## Question: which sheet charge sets the critical thickness of a polar film?

I am planning to grow NdAlO₃ on TiO₂-terminated SrTiO₃(001) by molecular-beam epitaxy. I will count unit cells by RHEED oscillations, under conditions that give one oscillation per cell. With formal ionic charges, each NdO plane carries $+e$ per surface cell, each AlO₂ plane carries $-e$, and the SrO and TiO₂ planes of the substrate are neutral.

The potential drop across the film is written as $\sigma t/\varepsilon$, and electrons should move to the interface once this drop is large enough. Is $\sigma$ the charge density of one plane, $e/a^2$, or half of it? And after how many oscillations does the transfer start?

---

## Answer

It is half. The sheet charge that belongs in $\sigma t/\varepsilon$ is the mean of the displacement field over a unit cell:

$$
\sigma=\frac{e}{2a^2},\qquad t_c=\frac{\varepsilon E_g}{e\sigma}=\frac{2\varepsilon a^2E_g}{e^2}.
$$

Putting in $e/a^2$ halves the critical thickness. Below I go through that wrong attempt, find the line that breaks it, and redo the derivation.

### Conventions and premises

- $e>0$, and $z$ points from the substrate to the vacuum. The last TiO₂ plane is at $z=0$.
- The film has $N$ cells of height $c$. Its planes are equally spaced: NdO at $z=(j-\tfrac12)c$ and AlO₂ at $z=jc$, with $j=1,\dots,N$. The thickness is $t=Nc$.
- The film is coherent, so its in-plane lattice constant $a$ is that of SrTiO₃.
- The formal charges at these positions are the sources of $D$. Electronic polarization and ionic displacements are the linear response, described by the film's absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
- There is no external field, and no vacancies, intermixing or adsorbed ions compensate the planes.
- $E_g$ is the energy needed, at zero field, to take an electron from the valence-band top in the outer AlO₂ plane to the conduction-band bottom in the TiO₂ plane at $z=0$. It thus includes the band offset between film and substrate.

### The attempt that goes wrong

**This derivation is wrong, and so is its result.** Its lines are labelled W.

An NdO plane has one charge $e$ on each area $a^2$:

$$
\sigma_{\rm plane}=\frac{e}{a^2}. \tag{W1}
$$

The substrate has $D=0$. By Gauss's law, $D$ jumps by the plane's charge density, so just above the first NdO plane

$$
D=\frac{e}{a^2},\qquad E=\frac{e}{a^2\varepsilon}. \tag{W2}
$$

Multiply this field by the film thickness to get the potential drop:

$$
\Delta\phi_{\rm W}=\frac{e\,t}{a^2\varepsilon}. \tag{W3}
$$

Transfer starts when $e\,\Delta\phi_{\rm W}=E_g$, hence

$$
t_{\rm W}=\frac{\varepsilon a^2E_g}{e^2}. \tag{W4}
$$

### The symptom

Try (W3) on a film of a single cell. It has one NdO plane at $z=c/2$ and one AlO₂ plane at $z=c$, with opposite charge densities $\pm e/a^2$. That is a parallel-plate capacitor with a gap of $c/2$, so its potential drop is

$$
\Delta\phi_1=\frac{e}{a^2\varepsilon}\,\frac c2 .
$$

For the same film, $t=c$, and (W3) gives $ec/(a^2\varepsilon)$. This is twice the capacitor's drop. Adding cells doesn't cure the mismatch: $N$ cells are $N$ such capacitors in a row, and both expressions grow in proportion to $N$.

### The faulty line

Lines (W1) and (W2) are correct for the place they describe, the gap between an NdO plane and the AlO₂ plane above it. **Line (W3) is the faulty one.** It extends the field of that gap over the whole film.

The next AlO₂ plane carries $-e/a^2$ and brings $D$ back to zero. There it stays until the next NdO plane. Half of the film's thickness therefore has no field from the formal charges, and (W3) counts that half as if it had the full field.

### The mended derivation

**1. Field.** Apply Gauss's law plane by plane, starting from $D=0$ in the substrate. In cell $j$,

$$
D(z)=
\begin{cases}
0, & (j-1)c<z<(j-\tfrac12)c,\\[2pt]
e/a^2, & (j-\tfrac12)c<z<jc.
\end{cases}
$$

The mean over a cell is

$$
\sigma\equiv\frac1c\int_{(j-1)c}^{jc}D\,dz=\frac{e}{2a^2}.
$$

**2. Potential drop.** Integrating $E=D/\varepsilon$ from the TiO₂ plane to the outer AlO₂ plane gives

$$
\phi(0)-\phi(t)=\frac{1}{\varepsilon}\,N\,\frac c2\,\frac{e}{a^2}=\frac{\sigma t}{\varepsilon}.
$$

The dipole moment per area confirms this without using the field:

$$
\sum_{j=1}^{N}\frac{e}{a^2}\left[(j-\tfrac12)c-jc\right]=-\frac{Nec}{2a^2}=-\sigma t .
$$

A dipole layer of this moment changes the potential by $-\sigma t/\varepsilon$ in the outward direction, the same result. Since the potential falls outward, the energy of an electron rises outward. The valence states at the surface move up towards the conduction states at the interface.

**3. Transfer.** Move electrons of charge density $-q$ from the outer AlO₂ plane to the TiO₂ plane, with $q\ge0$. The surface is left with an extra $+q$. Between the two planes $D$ is lowered by $q$, so it alternates between $-q$ and $2\sigma-q$. Take the permittivity $\varepsilon$ in the gap next to the interface too, let each transferred electron cost the same $E_g$, and leave out thermal excitation. The energy per area is then

$$
U(q)=\frac{Nc}{2}\,\frac{(2\sigma-q)^2+q^2}{2\varepsilon}+\frac{qE_g}{e}
=\frac{t}{2\varepsilon}\left[\sigma^2+(\sigma-q)^2\right]+\frac{qE_g}{e}.
$$

Its slope is

$$
\frac{dU}{dq}=\frac{E_g}{e}-\frac{(\sigma-q)\,t}{\varepsilon}.
$$

The slope increases with $q$. If it is positive or zero at $q=0$, the minimum lies at $q=0$ and no charge moves. If it is negative there, transfer lowers the energy. The change of sign at $q=0$ occurs at

$$
\boxed{\,t_c=\frac{\varepsilon E_g}{e\sigma}=\frac{2\varepsilon a^2E_g}{e^2}\,}
$$

Above this thickness, setting the slope to zero gives the transferred charge:

$$
q(t)=\sigma-\frac{\varepsilon E_g}{et}=\sigma\left(1-\frac{t_c}{t}\right),\qquad t>t_c .
$$

The remaining potential drop is $(\sigma-q)t/\varepsilon=E_g/e$. It stays at this value however thick the film becomes.

The substrate's permittivity does not enter $t_c$, because $D=0$ in the substrate before the transfer. The $\varepsilon$ in the formula belongs to the film.

**4. Thick-film check.** As $t\to\infty$, $q\to\sigma$: half an electron per surface cell, which brings the mean of $D$ to zero. With $e/a^2$ in place of $\sigma$, the formula for $q$ would tend to $2\sigma$, a whole electron per surface cell. The displacement field would then alternate between $-2\sigma$ and $0$, with mean $-\sigma$. The film would have its original mean field back, with the sign reversed. At $q=2\sigma$ the slope $dU/dq=E_g/e+\sigma t/\varepsilon$ is positive, so returning some of the charge would lower the energy. The slip thus fails for thick films as well as for a single cell.

### How large is the error for your film?

For the in-plane lattice constant I use the compiled room-temperature value for SrTiO₃, $a=$ 3.905 Å (Yubo Zhang 2017). The other three inputs are assumed parameters of a model film: $\varepsilon_r=$ 25, $E_g=$ 3 eV and $c=$ 3.7 Å. The thicknesses and densities below are therefore results of this model, not measured properties of NdAlO₃.

The mean sheet charge is $\sigma=$ 0.525 C/m², or $\sigma/e=$ 3.28 × 10¹⁴ electrons per cm². One cell adds a potential drop of 0.878 V, whereas (W3) would add 1.76 V.

| | Mended | Wrong attempt |
|---|---|---|
| Sheet charge used | $e/(2a^2)$ | $e/a^2$ |
| Critical thickness (nm) | 1.26 | 0.632 |
| Critical thickness in cells, $t/c$ | 3.42 | 1.71 |

The wrong thickness is too small by 0.632 nm, which is half of the correct value. This fraction does not depend on the assumed parameters, since $t_{\rm W}/t_c=\tfrac12$ for any $\varepsilon$, $E_g$ and $a$.

You grow whole cells, so the first film with transferred charge is the first one with $Nc>t_c$. In the model this takes 4 oscillations. The wrong formula would have you stop at 2.

The slip also changes the predicted electron density. For a film above both thresholds, the two predictions are

$$
\frac{q}{e}=\frac{\sigma}{e}-\frac{\varepsilon E_g}{e^2t},\qquad
\frac{q_{\rm W}}{e}=\frac{2\sigma}{e}-\frac{\varepsilon E_g}{e^2t}.
$$

They differ by $\sigma/e$, whatever the thickness. Here are the values for several films; the second column is the electron energy difference $e\sigma t/\varepsilon$ before any transfer.

| Cells $N$ | $e\sigma t/\varepsilon$ (eV) | Mended $q/e$ (cm⁻²) | Wrong $q_{\rm W}/e$ (cm⁻²) |
|---|---|---|---|
| 1 | 0.878 | 0 | 0 |
| 2 | 1.76 | 0 | 9.57 × 10¹³ |
| 3 | 2.63 | 0 | 2.82 × 10¹⁴ |
| 4 | 3.51 | 4.78 × 10¹³ | 3.76 × 10¹⁴ |
| 6 | 5.27 | 1.41 × 10¹⁴ | 4.69 × 10¹⁴ |

The films of two and three cells separate the formulas most clearly. The wrong one predicts transferred electrons in both, while the mended one predicts none.

Film thickness $t/c$, treated as continuous, is the horizontal axis of the plot of both predicted electron densities, with $a=$ 3.905 Å, $\varepsilon_r=$ 25, $E_g=$ 3 eV and $c=$ 3.7 Å held fixed. At $t_c$, where the mended curve leaves zero, the wrong one has already reached $\sigma/e$, the density that the mended curve only approaches in thick films.

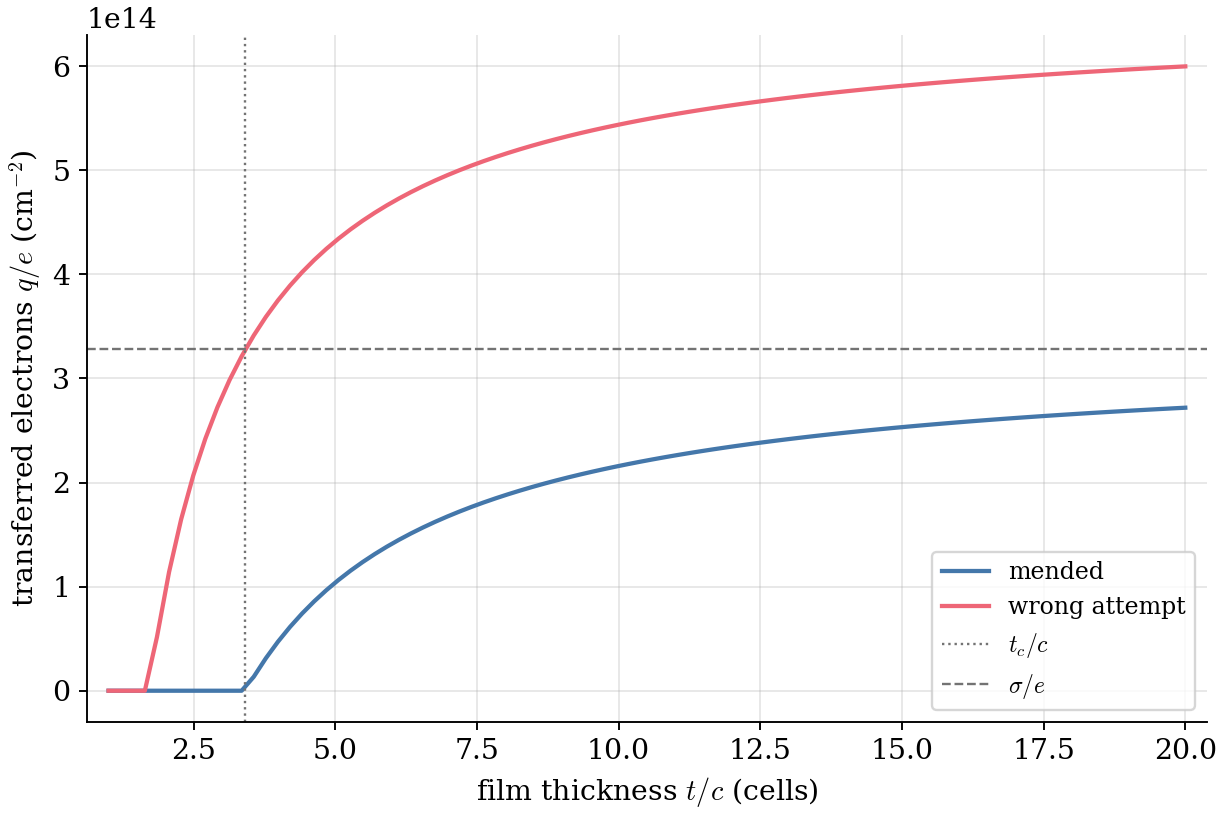

The slip does damage in the other direction too. If you measure the onset thickness and solve for the permittivity, the correct relation is $\varepsilon=e\sigma t_c/E_g$. Inserting $e/a^2$ for $\sigma$ returns twice the permittivity, for the same onset and the same $E_g$.

So for your growth plan, use $e/a^2$ for the jump of $D$ at one plane, and $e/(2a^2)$ for the potential drop across whole cells.